\section{Two failure lobes of one cell}

A six-transistor SRAM cell has two read margins, one for each stored state. The cell fails if either margin is negative. The failure probability is estimated by drawing threshold-voltage deviations from a shifted density and reweighting the failures. This tutorial derives the cost of shifting toward one lobe while the other lobe also contributes, and the cost after both shifts are mixed.

\subsection{Premises and conventions}

\begin{enumerate}
\item The deviations, each divided by its standard deviation, form a vector $x\in\mathbb{R}^6$ of independent standard normal variables with joint density $\varphi(x)$.
\item Both margins are linear in $x$. With unit vectors $a_1,a_2$ and a common distance $\beta>0$, the failure regions are
\begin{equation}
F_i=\{x:\ a_i\cdot x>\beta\},\qquad F=F_1\cup F_2 .
\end{equation}
\item The normals have cosine $\rho=a_1\cdot a_2$ with $-1<\rho<1$.
\end{enumerate}

Write $u=a_1\cdot x$ and $v=a_2\cdot x$. Under $\varphi$ both are standard normal with correlation $\rho$. The one-dimensional normal density is $\phi(y)=e^{-y^2/2}/\sqrt{2\pi}$, and the tail is
\begin{equation}
\Phi(-y)=\int_y^\infty \phi(t)\,dt=\tfrac12\,\mathrm{erfc}(y/\sqrt2).
\end{equation}
The target is $p=P(F)$. Since $F$ contains $F_1$ and is the union of two regions of probability $\Phi(-\beta)$,
\begin{equation}
\Phi(-\beta)\le p\le 2\Phi(-\beta). \label{pbounds}
\end{equation}

\subsection{What determines the cost}

Let $g$ be a sampling density that is positive everywhere. Draw $N$ independent samples $x_k$ from $g$ and form
\begin{equation}
\hat p=\frac1N\sum_{k=1}^N w(x_k)\,1_F(x_k),\qquad w=\frac{\varphi}{g}.
\end{equation}
Here $1_F$ is one on $F$ and zero elsewhere. The mean of each term is $\int_F (\varphi/g)\,g\,dx=p$, so the estimator is unbiased. The second moment of each term is
\begin{equation}
M=\int_F \frac{\varphi^2}{g}\,dx , \label{M}
\end{equation}
and the variance of $\hat p$ is $(M-p^2)/N$. With $R=M/p^2$, a relative standard error $\varepsilon$ therefore requires
\begin{equation}
N=\frac{R-1}{\varepsilon^2}. \label{cost}
\end{equation}
The quantity $R-1$ is the relative cost. For plain Monte Carlo, $g=\varphi$ gives $M=p$ and $R=1/p$.

\section{Shifting to the first lobe}

\subsection{The second moment as a shifted probability}

Take $g_1(x)=\varphi(x-\beta a_1)$, centred on the point of $F_1$'s boundary nearest the origin. Because $|a_1|=1$, expanding the square in the exponent gives
\begin{equation}
w_1=\frac{\varphi(x)}{g_1(x)}=\exp\!\left(\frac{\beta^2}{2}-\beta u\right). \label{w1}
\end{equation}
Multiply by $\varphi$ and complete the square:
\begin{equation}
-\frac{|x|^2}{2}-\beta u+\frac{\beta^2}{2}
=-\frac{|x+\beta a_1|^2}{2}+\beta^2 .
\end{equation}
Hence
\begin{equation}
\frac{\varphi(x)^2}{g_1(x)}=e^{\beta^2}\varphi(x+\beta a_1). \label{square}
\end{equation}
The right side is $e^{\beta^2}$ times a normal density centred at $-\beta a_1$. A second moment over any region is thus $e^{\beta^2}$ times the probability that $x=z-\beta a_1$ falls in it, where $z$ is standard normal.

For $F_1$, the condition $a_1\cdot(z-\beta a_1)>\beta$ reads $a_1\cdot z>2\beta$. For $F_2$, the condition $a_2\cdot(z-\beta a_1)>\beta$ reads $a_2\cdot z>\beta(1+\rho)$. The two contributions are
\begin{equation}
M_{11}=e^{\beta^2}\Phi(-2\beta),\qquad
M_{12}=e^{\beta^2}\Phi\bigl(-\beta(1+\rho)\bigr). \label{contrib}
\end{equation}
Each integral covers its whole region. Their sum counts the overlap $F_1\cap F_2$ twice, so the second moment $M_1$ for the union satisfies
\begin{equation}
M_{12}\le M_1\le M_{11}+M_{12}. \label{M1}
\end{equation}

The weights show the mechanism. At $x=\beta a_1$, equation \eqref{w1} gives $w_1=e^{-\beta^2/2}$. At $x=\beta a_2$ it gives $w_1=e^{\beta^2(1/2-\rho)}$. For orthogonal normals the second weight is larger than the first by the factor $e^{\beta^2}$, although $\varphi$ is equal at the two points.

\subsection{Tail bounds}

Two elementary inequalities turn these results into growth laws. For $t>y>0$ we have $t/y>1$, so
\begin{equation}
\Phi(-y)<\int_y^\infty\frac{t}{y}\,\phi(t)\,dt=\frac{\phi(y)}{y}.
\end{equation}
Also, $-\frac{d}{dt}[\phi(t)/t]=\phi(t)(1+1/t^2)$. Integrating from $y$ to infinity gives
\begin{equation}
\frac{\phi(y)}{y}=\int_y^\infty\phi(t)\left(1+\frac1{t^2}\right)dt
<\left(1+\frac1{y^2}\right)\Phi(-y).
\end{equation}
Together,
\begin{equation}
\frac{y}{1+y^2}\,\phi(y)<\Phi(-y)<\frac{\phi(y)}{y}. \label{mills}
\end{equation}

\subsection{One lobe alone costs order $\beta$}

If $F_1$ were the whole failure region, the relative second moment would be
\begin{equation}
R_0=\frac{e^{\beta^2}\Phi(-2\beta)}{\Phi(-\beta)^2}. \label{R0}
\end{equation}
The exponentials cancel, because $e^{\beta^2}\phi(2\beta)/\phi(\beta)^2=\sqrt{2\pi}$. Applying \eqref{mills} to numerator and denominator yields
\begin{equation}
\sqrt{\frac{\pi}{2}}\,\beta\,\frac{4\beta^2}{1+4\beta^2}
<R_0<
\sqrt{\frac{\pi}{2}}\,\beta\left(1+\frac1{\beta^2}\right)^2. \label{R0bounds}
\end{equation}
Thus $R_0/\beta\to\sqrt{\pi/2}$ as $\beta\to\infty$.

\subsection{The missed lobe costs an exponential}

Let $y=\beta(1+\rho)$. From \eqref{M1} and $p\le2\Phi(-\beta)$, the relative second moment $R_1=M_1/p^2$ obeys
\begin{equation}
R_1\ge\frac{e^{\beta^2}\Phi(-y)}{4\Phi(-\beta)^2}.
\end{equation}
Use the lower tail bound for $\Phi(-y)$ and the upper one for $\Phi(-\beta)$. The exponent becomes
\begin{equation}
\beta^2-\frac{\beta^2(1+\rho)^2}{2}+\beta^2
=\frac{\beta^2}{2}(1-\rho)(3+\rho),
\end{equation}
and therefore
\begin{equation}
R_1>\frac{\sqrt{2\pi}}{4}\,\frac{\beta^2y}{1+y^2}\,
\exp\!\left[\frac{\beta^2}{2}(1-\rho)(3+\rho)\right]. \label{blowup}
\end{equation}
Both factors in the exponent are positive for $-1<\rho<1$. At fixed $\rho$ the cost grows exponentially in $\beta^2$.

The comparison with plain Monte Carlo follows from the ratio of second moments, $M_1/p$. If $\rho\le0$, then $\Phi(-\beta(1+\rho))\ge\Phi(-\beta)\ge p/2$, so
\begin{equation}
\frac{M_1}{p}\ge\frac{e^{\beta^2}}{2}\qquad(\rho\le0). \label{worse}
\end{equation}
When $e^{\beta^2}>2$, the single shift has a larger variance than no shift at all. For general $\rho$, the tail bounds give
\begin{equation}
\frac{M_1}{p}>\frac12\,\frac{\beta y}{1+y^2}\,
\exp\!\left[\frac{\beta^2}{2}\bigl(3-(1+\rho)^2\bigr)\right],
\end{equation}
which grows without bound with $\beta$ if $\rho<\sqrt3-1$. Small positive cosines are included.

\subsection{Why a run can hide the problem}

Under $g_1$, the variable $v$ has mean $\beta\rho$ and unit variance. A sample lands in the second lobe with probability
\begin{equation}
q=\Phi\bigl(-\beta(1-\rho)\bigr). \label{q}
\end{equation}
By the union bound, $N$ samples contain a hit in $F_2$ with probability at most $Nq$. Given no such hit, the samples are independent draws from $g_1$ restricted to the complement of $F_2$. Since $P(F_1\setminus F_2)=p-\Phi(-\beta)$, the conditional mean of the estimator is
\begin{equation}
\bar p=\frac{p-\Phi(-\beta)}{1-q}. \label{pbar}
\end{equation}
The conditional second moment of one term is at most $M_{11}/(1-q)$. The relative second moment that such a run displays is consequently at most
\begin{equation}
R_{\mathrm{app}}=\frac{M_{11}(1-q)}{[p-\Phi(-\beta)]^2}. \label{app}
\end{equation}
The large weights that create $M_{12}$ are absent from this expression. A small sample variance is therefore no evidence that the second lobe has been covered.

\section{Mixing both shifts}

\subsection{Upper bound}

For each sample choose $a_1$ or $a_2$ with probability one half and draw $x=z+\beta a_i$. The sampling density is
\begin{equation}
g(x)=\tfrac12\bigl[g_1(x)+g_2(x)\bigr],\qquad g_2(x)=\varphi(x-\beta a_2).
\end{equation}
The weight must use this full density, whichever centre produced the sample. Since $g\ge g_i/2$, we have $\varphi^2/g\le2\varphi^2/g_i$. Apply this with $i=1$ on $F_1$ and with $i=2$ on $F_2$:
\begin{equation}
M_{\mathrm{mix}}\le2\int_{F_1}\frac{\varphi^2}{g_1}dx
+2\int_{F_2}\frac{\varphi^2}{g_2}dx
=4e^{\beta^2}\Phi(-2\beta). \label{upper}
\end{equation}
The cross contribution $M_{12}$ has disappeared because each lobe is compared with its own shift. Dividing by $p^2\ge\Phi(-\beta)^2$ gives $R_{\mathrm{mix}}\le4R_0$.

Equal shares also minimise this type of bound. With shares $\alpha$ and $1-\alpha$, the factor 4 becomes $1/\alpha+1/(1-\alpha)=1/[\alpha(1-\alpha)]$, whose minimum is at $\alpha=1/2$.

\subsection{Lower bound}

Up to a set of zero probability, $F$ splits into $F_1\cap\{u>v\}$ and $F_2\cap\{v>u\}$. On the first part $g_1>g_2$, so $g<g_1$. The two parts contribute equally by symmetry, and \eqref{square} gives
\begin{equation}
M_{\mathrm{mix}}\ge2e^{\beta^2}
P\bigl(z_1>2\beta,\ z_1-z_2>\beta(1-\rho)\bigr),
\end{equation}
where $z_i=a_i\cdot z$. Write $z_2=\rho z_1+\sqrt{1-\rho^2}\,t$ with $t$ standard normal and independent of $z_1$. If $z_1>2\beta$ and $t\le0$, then
\begin{equation}
z_1-z_2=(1-\rho)z_1-\sqrt{1-\rho^2}\,t>\beta(1-\rho).
\end{equation}
These two conditions have joint probability $\Phi(-2\beta)/2$. Hence $M_{\mathrm{mix}}\ge e^{\beta^2}\Phi(-2\beta)$. With $p\le2\Phi(-\beta)$, the two bounds combine to
\begin{equation}
\frac{R_0}{4}\le R_{\mathrm{mix}}\le4R_0. \label{mixbounds}
\end{equation}
By \eqref{R0bounds}, $R_{\mathrm{mix}}$ and the relative cost $R_{\mathrm{mix}}-1$ are of order $\beta$ as $\beta\to\infty$. The exponential penalty is gone.

\subsection{A one-dimensional formula}

The mixture cost can be evaluated without a six-dimensional integral. Define
\begin{equation}
c=\sqrt{\frac{1+\rho}{2}},\quad k=\sqrt{\frac{1-\rho}{2}},\quad
u=cs+kd,\quad v=cs-kd .
\end{equation}
Here $s$ and $d$ are independent standard normals, since $c^2+k^2=1$ and $c^2-k^2=\rho$ reproduce the variances and correlation of $u$ and $v$. The mixture weight becomes
\begin{equation}
\frac{\varphi}{g}=\frac{2e^{\beta^2/2}}{e^{\beta u}+e^{\beta v}}
=\frac{e^{\beta^2/2}e^{-\beta cs}}{\cosh(\beta kd)}.
\end{equation}
The failure condition is $s>s_0$ with $s_0=(\beta-k|d|)/c$. Completing the square in $s$ gives
\begin{equation}
\int_{s_0}^{\infty}\phi(s)e^{-\beta cs}ds=e^{\beta^2c^2/2}\Phi(-s_0-\beta c).
\end{equation}
The integrand is even in $d$, so
\begin{align}
p&=2\int_0^\infty\phi(d)\,\Phi\!\left(-\frac{\beta-kd}{c}\right)dd, \label{pint}\\
M_{\mathrm{mix}}&=2e^{\beta^2(1+c^2)/2}\int_0^\infty
\frac{\phi(d)}{\cosh(\beta kd)}\,
\Phi\!\left(-\frac{\beta-kd}{c}-\beta c\right)dd. \label{Mint}
\end{align}

\section{Numerical illustration: a 6T cell}

Consider a model cell with mirror symmetry. Let $V_D,V_A,V_P$ denote threshold deviations of the pull-down, access and pull-up transistors, with a second index L or R for the side. Pull-up deviations refer to the threshold magnitude. The first read margin is
\begin{equation}
m_1=m_0-\bigl(c_DV_{DL}-c_XV_{DR}-c_AV_{AL}+c_PV_{PR}\bigr),
\end{equation}
and $m_2$ follows by exchanging L and R. The assumed nominal margin is $m_0=$ 110 mV. The assumed sensitivities are $c_D=$ 0.6, $c_X=$ 0.05, $c_A=$ 0.4 and $c_P=$ 0.3. The assumed standard deviations are $\sigma_D=$ 25 mV, $\sigma_A=$ 30 mV and $\sigma_P=$ 30 mV.

In standardised coordinates both gradients have length $\sigma_m$, which is the standard deviation of either margin:
\begin{equation}
\sigma_m^2=(c_D^2+c_X^2)\sigma_D^2+c_A^2\sigma_A^2+c_P^2\sigma_P^2 .
\end{equation}
Under mirror exchange, the pull-down terms alone overlap. Thus
\begin{equation}
\beta=\frac{m_0}{\sigma_m},\qquad
\rho=-\frac{2c_Dc_X\sigma_D^2}{\sigma_m^2}.
\end{equation}
The values are $\sigma_m=$ 21.2 mV, $\beta=$ 5.18 and $\rho=$ −0.0830. The lobe gradients are nearly orthogonal, at an angle of 94.8 degrees. Equation \eqref{pint} gives $p=$ 2.26 × 10⁻⁷.

For a relative standard error $\varepsilon=$ 0.1, equation \eqref{cost} gives the following sample counts. The single-shift row uses the lower bound $M_{12}/p^2$.

\begin{center}
\begin{tabular}{lll}
Sampling density & $R$ & Samples \\ \hline
Unshifted & 4.42 × 10⁶ & 4.42 × 10⁸ \\
Shift to lobe 1 & at least 8.78 × 10¹⁸ & at least 8.78 × 10²⁰ \\
Equal mixture & 6.89 & 589
\end{tabular}
\end{center}

The single shift is more costly than unshifted sampling, as \eqref{worse} requires for this negative $\rho$. The mixture value lies between the bounds $R_0/4=$ 1.72 and $4R_0=$ 27.5.

The relative second moment $R$ is plotted on a logarithmic scale against the nominal margin $m_0$, with the sensitivities and standard deviations held fixed, so that $\beta$ grows in proportion to $m_0$ and $\rho$ stays at −0.0830. The lower bound for the single shift climbs much faster than the unshifted value, while the equal mixture stays almost flat on this scale. The vertical line marks the model cell at $m_0=$ 110 mV.

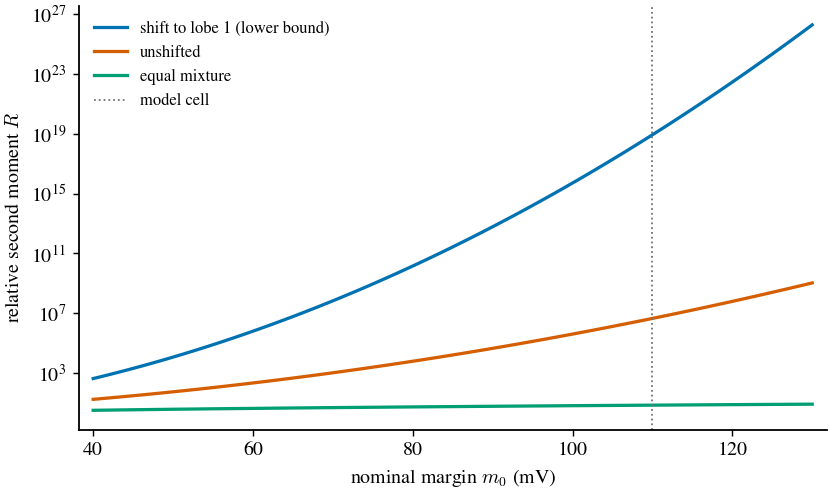

Now take a single-shift run of 10000 samples. The probability that it touches the second lobe is at most 1.03 × 10⁻⁴. Without a hit, its conditional mean is 0.500 of the true $p$. By \eqref{app}, its conditional relative standard error is at most $\sqrt{(R_{\mathrm{app}}-1)/N}=$ 0.0243. The run looks converged while it omits the contribution of an entire lobe. Drawing from both centres, with the mixture density in every weight, removes this failure of the estimate in the model cell.